\section*{Optimum pillar width set by built-in depletion}

\subsection*{Model and conventions}

My drift region is a stack of alternating n and p pillars in 4H-SiC. Every pillar has the same width $w$ and the same net doping magnitude $N$, so the stack is charge balanced. Current flows along the pillars, over the drift length $L$, and electrons in the n pillars carry it. One period of the stack is $2w$ wide. I write $q>0$ for the elementary charge, $\varepsilon$ for the permittivity, $\mu$ for the electron mobility and $V_{\mathrm{bi}}$ for the built-in voltage of the pillar junction.

The quantity I hold fixed is the dose of a full pillar,
\begin{equation}
D = N w ,
\label{eq:dose}
\end{equation}
so a narrower pillar is a more heavily doped one. I also hold $\mu$ and $V_{\mathrm{bi}}$ fixed while $w$ varies, and I take all dopants as ionised. The p pillars sit at source potential and the drain bias tends to zero, so each junction carries $V_{\mathrm{bi}}$ along its whole length. The specific resistance $R_{\mathrm{sp}}$ is the resistance of the drift region times its total cross-section, p pillars included. Contacts and channel are left out.

The setting is $T = 450$ K and $D = 8 \times 10^{12}\ \mathrm{cm^{-2}}$. I choose $L = 10\ \mu\mathrm{m}$ and assume $\mu = 300\ \mathrm{cm^2/(V\,s)}$ and a relative permittivity of 10.

For the built-in voltage I use Boltzmann statistics. In the neutral part of an n pillar the Fermi level lies $kT\ln(N_c/N)$ below the conduction band, and in the neutral part of a p pillar it lies $kT\ln(N_v/N)$ above the valence band. The rest of the gap is the band bending across the junction:
\begin{equation}
qV_{\mathrm{bi}} = E_g - kT\ln\frac{N_cN_v}{N^2} .
\label{eq:vbi}
\end{equation}
The gap is $E_g = 3.26$ eV (compiled value, Deguchi 2016, temperature not stated), and I hold it constant in temperature. The assumed densities of states at 300 K are $N_c = 2 \times 10^{19}\ \mathrm{cm^{-3}}$ and $N_v = 3 \times 10^{19}\ \mathrm{cm^{-3}}$, each growing as $T^{3/2}$. I evaluate \eqref{eq:vbi} at an assumed reference doping $N_r = 5 \times 10^{17}\ \mathrm{cm^{-3}}$. This gives 3.06 V at 300 K and
\begin{equation}
V_{\mathrm{bi}} = 2.91\ \mathrm{V}
\end{equation}
at 450 K. The second, reduced value is the one I use below. Since it rests on assumed parameters, the widths and resistances that follow belong to this model.

\subsection*{First attempt (wrong)}

\textbf{This attempt is wrong. I keep it to locate the error.}

The n pillars fill half of the cross-section, and their conductivity is $q\mu N$. So I wrote
\begin{equation}
R_{\mathrm{sp}} = \frac{L}{q\mu N}\,\frac{2w}{w} = \frac{2L}{q\mu N} .
\label{eq:wrongline}
\end{equation}
With the fixed dose, $N = D/w$, this becomes
\begin{equation}
R_{\mathrm{sp}} = \frac{2Lw}{q\mu D} .
\label{eq:wrong}
\end{equation}
The right-hand side is proportional to $w$ and goes to zero with it. I concluded that there is no optimum width, that resistance falls without limit as the pitch shrinks, and that the narrowest pillar I can draw is the best one.

Taking that pillar to be $w = 60$ nm wide, I got from \eqref{eq:wrong}
\begin{equation}
R_{\mathrm{sp}} = 0.0312\ \mathrm{m\Omega\,cm^2} \qquad \text{(wrong)} .
\end{equation}

\subsection*{The symptom}

I tested the 60 nm design by asking whether its junctions can hold the built-in voltage at all. A neutral strip in the n pillar and a neutral strip in the p pillar must differ in electrostatic potential by $V_{\mathrm{bi}}$. That difference has to come from the charge between them.

The most charge I can uncover is all of it. Suppose both pillars are depleted to their centres. The field then rises linearly from zero at one centre to $qNw/(2\varepsilon)$ at the junction and falls linearly to zero at the next centre. The distance between the centres is $w$, so the potential difference is the area of a triangle:
\begin{equation}
\Delta V_{\max} = \frac12\, w\,\frac{qNw}{2\varepsilon} = \frac{qNw^2}{4\varepsilon} = \frac{qDw}{4\varepsilon} .
\label{eq:vmax}
\end{equation}
At $w = 60$ nm this is 2.17 V, less than the required 2.91 V. Even complete depletion does not supply the built-in voltage. The neutral strip that was supposed to carry the current therefore does not exist in this design, and the finite resistance I had computed for it has no conductor behind it.

Equation \eqref{eq:vmax} also shows that shrinking makes matters worse. At fixed dose $\Delta V_{\max}$ falls in proportion to $w$, while the required voltage stays put.

\subsection*{The faulty line}

The fault is in \eqref{eq:wrongline}, in the factor $2w/w$. Its numerator is the period, which is right. Its denominator should be the width that conducts, and I had put in the width that is doped. The two differ by the depletion layers on both sides of the n pillar, which are there without any applied bias.

The substitution $N = D/w$ after that line is sound. It turns the fault into a false limit, because it sends $w$ to zero while the depletion layers are still missing from the formula.

\subsection*{Mended derivation}

I use the depletion approximation: within a distance $x_d$ of the junction there are no carriers, and beyond it the pillar is neutral. Equal doping makes $x_d$ the same on both sides. At distance $s$ from the junction the field magnitude is $qN(x_d-s)/\varepsilon$. Integrating over both sides gives the built-in voltage,
\begin{equation}
V_{\mathrm{bi}} = 2\int_0^{x_d}\frac{qN(x_d-s)}{\varepsilon}\,ds = \frac{qNx_d^2}{\varepsilon},
\qquad
x_d = \sqrt{\frac{\varepsilon V_{\mathrm{bi}}}{qN}} .
\label{eq:xd}
\end{equation}

An n pillar has a junction on each side and loses $2x_d$. I now insert $N = D/w$ and collect the constants in one length,
\begin{equation}
a = \frac{\varepsilon V_{\mathrm{bi}}}{qD}, \qquad x_d = \sqrt{a w} .
\label{eq:a}
\end{equation}
In the setting $a = 20.1$ nm. The depletion layer shrinks as $\sqrt{w}$ and the pillar shrinks as $w$, so the depleted fraction of the pillar,
\begin{equation}
\frac{2x_d}{w} = 2\sqrt{\frac{a}{w}} ,
\label{eq:fraction}
\end{equation}
grows as the pillar narrows. It reaches one at $w = 4a$, which is 80.4 nm here. This agrees with \eqref{eq:vmax}, since $\Delta V_{\max} = V_{\mathrm{bi}}$ gives the same width. The derivation below holds for $w > 4a$.

With the conducting width $w-2x_d$ in place of $w$, the faulty line becomes
\begin{equation}
R_{\mathrm{sp}} = \frac{L}{q\mu N}\,\frac{2w}{w-2x_d}
= \frac{2L}{q\mu D}\,\frac{w^{3/2}}{\sqrt{w}-2\sqrt{a}} .
\label{eq:right}
\end{equation}
I measure the width in units of $a$ by setting $y = w/a$. Then
\begin{equation}
R_{\mathrm{sp}} = \frac{2La}{q\mu D}\,g(y), \qquad g(y) = \frac{y^{3/2}}{\sqrt{y}-2}, \qquad y>4 .
\end{equation}
The derivative is
\begin{equation}
g'(y) = \frac{\tfrac32\sqrt{y}\,(\sqrt{y}-2)-\tfrac12 y}{(\sqrt{y}-2)^2}
= \frac{\sqrt{y}\,(\sqrt{y}-3)}{(\sqrt{y}-2)^2} .
\end{equation}
It is negative for $4<y<9$ and positive for $y>9$. So $g$ has a single minimum on its whole range, at $y=9$, where $g = 27/(3-2) = 27$. Back in physical units,
\begin{equation}
w_{\mathrm{opt}} = \frac{9\,\varepsilon V_{\mathrm{bi}}}{qD},
\qquad
R_{\min} = \frac{54\,\varepsilon V_{\mathrm{bi}}L}{q^2\mu D^2} .
\label{eq:result}
\end{equation}

I can check the result by looking at how the optimum pillar is divided. From \eqref{eq:a}, $x_d = \sqrt{a\cdot 9a} = 3a$. The n pillar consists of three equal strips: depleted, neutral, depleted. Two thirds of it is depleted, and its mobile dose is $D/3$. A period of width $18a$ with that mobile dose has
\begin{equation}
R_{\min} = \frac{18a\,L}{q\mu D/3} = \frac{54\,aL}{q\mu D} ,
\end{equation}
which is \eqref{eq:result} again. The two powers of $D$ now have separate origins: one comes from the number of carriers, the other from the width, which scales as $1/D$.

The optimum belongs to the constraint of fixed dose. Had I fixed $N$ instead, $x_d$ would not depend on $w$, and the first form of \eqref{eq:right} would fall steadily towards $2L/(q\mu N)$ as the pillars widen.

\subsection*{Size of the error in the setting}

For the 4H-SiC model at 450 K, \eqref{eq:result} gives
\begin{equation}
w_{\mathrm{opt}} = 181\ \mathrm{nm}, \qquad
R_{\min} = 0.282\ \mathrm{m\Omega\,cm^2} .
\end{equation}
The doping at this width is $D/w_{\mathrm{opt}} = 4.42 \times 10^{17}\ \mathrm{cm^{-3}}$.

My first attempt had promised 0.0312 $\mathrm{m\Omega\,cm^2}$ at 60 nm. The lowest value the mended model allows at any width is larger by a factor of 9.05. At 60 nm itself the comparison is worse: the width lies below $4a$, and in the depletion approximation the n pillar does not conduct.

For widths above $4a$, dividing \eqref{eq:right} by \eqref{eq:wrong} gives the factor by which the first attempt is too low,
\begin{equation}
\frac{R_{\mathrm{sp}}}{R_{\mathrm{wrong}}} = \frac{1}{1-2\sqrt{a/w}} .
\label{eq:ratio}
\end{equation}
It equals 3 at the optimum, tends to 1 for wide pillars and diverges at $w=4a$. I tabulate both formulas, with resistances in $\mathrm{m\Omega\,cm^2}$:

\begin{center}
\begin{tabular}{ccccc}
$w$ (nm) & depleted fraction & wrong $R_{\mathrm{sp}}$ & mended $R_{\mathrm{sp}}$ & factor \\
\hline
100 & 0.897 & 0.0520 & 0.504 & 9.70 \\
150 & 0.732 & 0.0780 & 0.291 & 3.74 \\
181 & 2/3 & 0.0941 & 0.282 & 3 \\
300 & 0.518 & 0.156 & 0.324 & 2.07 \\
\end{tabular}
\end{center}

The wrong column falls all the way up the table. The mended column turns round at $w_{\mathrm{opt}}$: going from there to 100 nm raises the resistance, where the first attempt predicted a gain.

Replacing the doped width $w$ by the conducting width $w-2x_d$ in the faulty line turns the straight line of the first attempt into the mended curve, both plotted against $w$ at fixed $D = 8 \times 10^{12}\ \mathrm{cm^{-2}}$, $L = 10\ \mu\mathrm{m}$, $\mu = 300\ \mathrm{cm^2/(V\,s)}$, $V_{\mathrm{bi}} = 2.91$ V and relative permittivity 10. The mended curve has its minimum at the marked $w_{\mathrm{opt}}$ and rises much more steeply on the narrow side than on the wide side, while the wrong line keeps falling as the pillar narrows.

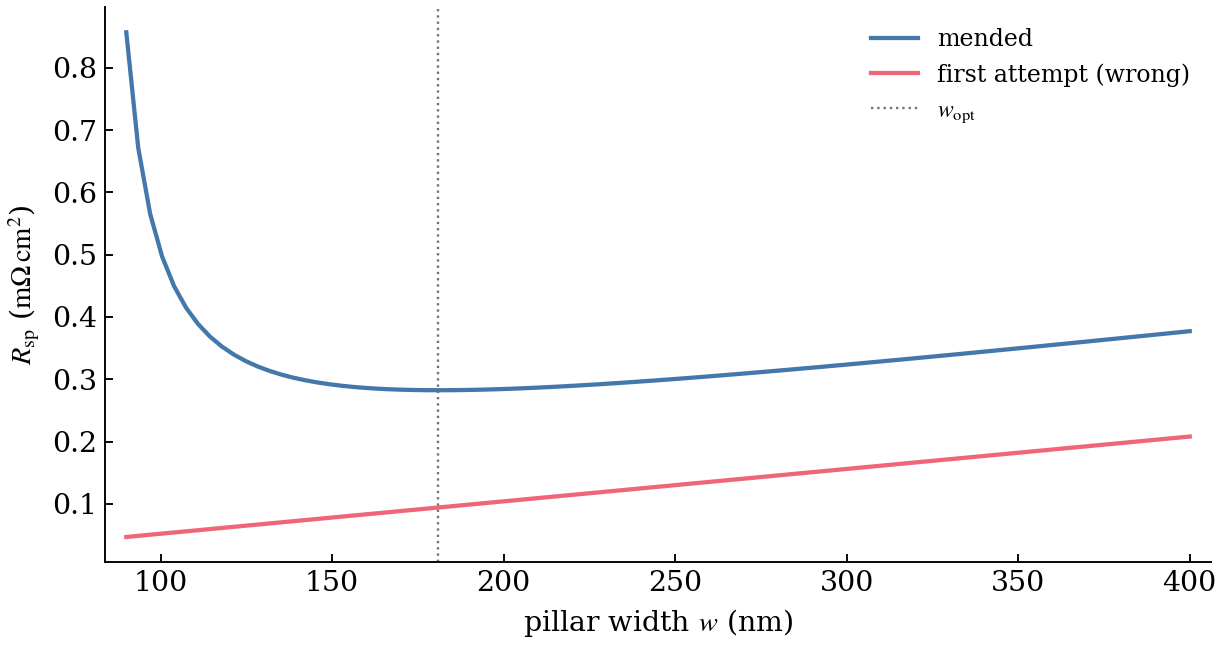

\subsection*{Which side to miss on}

To see what a width error costs, I set $u = w/w_{\mathrm{opt}}$. Equation \eqref{eq:right} becomes
\begin{equation}
\frac{R_{\mathrm{sp}}}{R_{\min}} = \frac{u^{3/2}}{3\sqrt{u}-2}, \qquad u>\frac49 .
\label{eq:scaled}
\end{equation}
Expanding its logarithm about the minimum gives
\begin{equation}
\ln\frac{R_{\mathrm{sp}}}{R_{\min}} = \frac34(\ln u)^2 + O\!\left((\ln u)^3\right) ,
\end{equation}
so small relative errors in width enter in second order. Large errors are not symmetric. Doubling the optimum width multiplies the resistance by 1.26, while halving it multiplies the resistance by 2.91. If I have to miss the optimum by a factor of two, I should miss it on the wide side.

\subsection*{What the reduced built-in voltage does}

Both results in \eqref{eq:result} are proportional to $V_{\mathrm{bi}}$. With the 300 K built-in voltage the optimum width would be 190 nm, and at 450 K it is 181 nm. At equal mobility the minimum resistance drops by the same ratio, 0.952. A temperature dependence of $\mu$ would multiply $R_{\min}$ and leave $w_{\mathrm{opt}}$ alone, because $\mu$ is a common factor in \eqref{eq:right}.

\subsection*{Letting the built-in voltage follow the doping}

So far I held $V_{\mathrm{bi}}$ at its value for $N_r$, although \eqref{eq:vbi} makes it depend on $N = D/w$. Written out,
\begin{equation}
V(w) = V_{\mathrm{bi}} - \frac{2kT}{q}\ln\frac{wN_r}{D} .
\end{equation}
Let $d = 2\sqrt{\varepsilon V(w)\,w/(qD)}$ be the depleted width of a pillar and let $\Theta = 2kT/(qV(w))$. Since $d\ln V/d\ln w = -\Theta$, the depleted width obeys
\begin{equation}
\frac{d\ln d}{d\ln w} = \frac{1-\Theta}{2} .
\end{equation}
The resistance is proportional to $w^2/(w-d)$. Setting its logarithmic derivative to zero gives
\begin{equation}
2(w-d) = w-\frac{1-\Theta}{2}\,d
\quad\Longrightarrow\quad
\frac{d}{w} = \frac{2}{3+\Theta},
\qquad
w = (3+\Theta)^2\,\frac{\varepsilon V(w)}{qD} .
\label{eq:follow}
\end{equation}
For $\Theta\to0$ this returns the factor 9 and the depleted fraction 2/3.

Solving \eqref{eq:follow} in the setting gives $w = 184$ nm, a shift of 1.4 percent from $w_{\mathrm{opt}}$, with a resistance of 0.281 $\mathrm{m\Omega\,cm^2}$. A direct minimisation between half and twice $w_{\mathrm{opt}}$ lands on the same width. The optimum therefore survives when the built-in voltage is allowed to follow the doping, and the limit of ever finer pitch stays closed: as $w$ decreases, $V(w)$ rises, and the pillar needs still more depletion than the fixed-voltage formula assigns to it below $w = D/N_r$.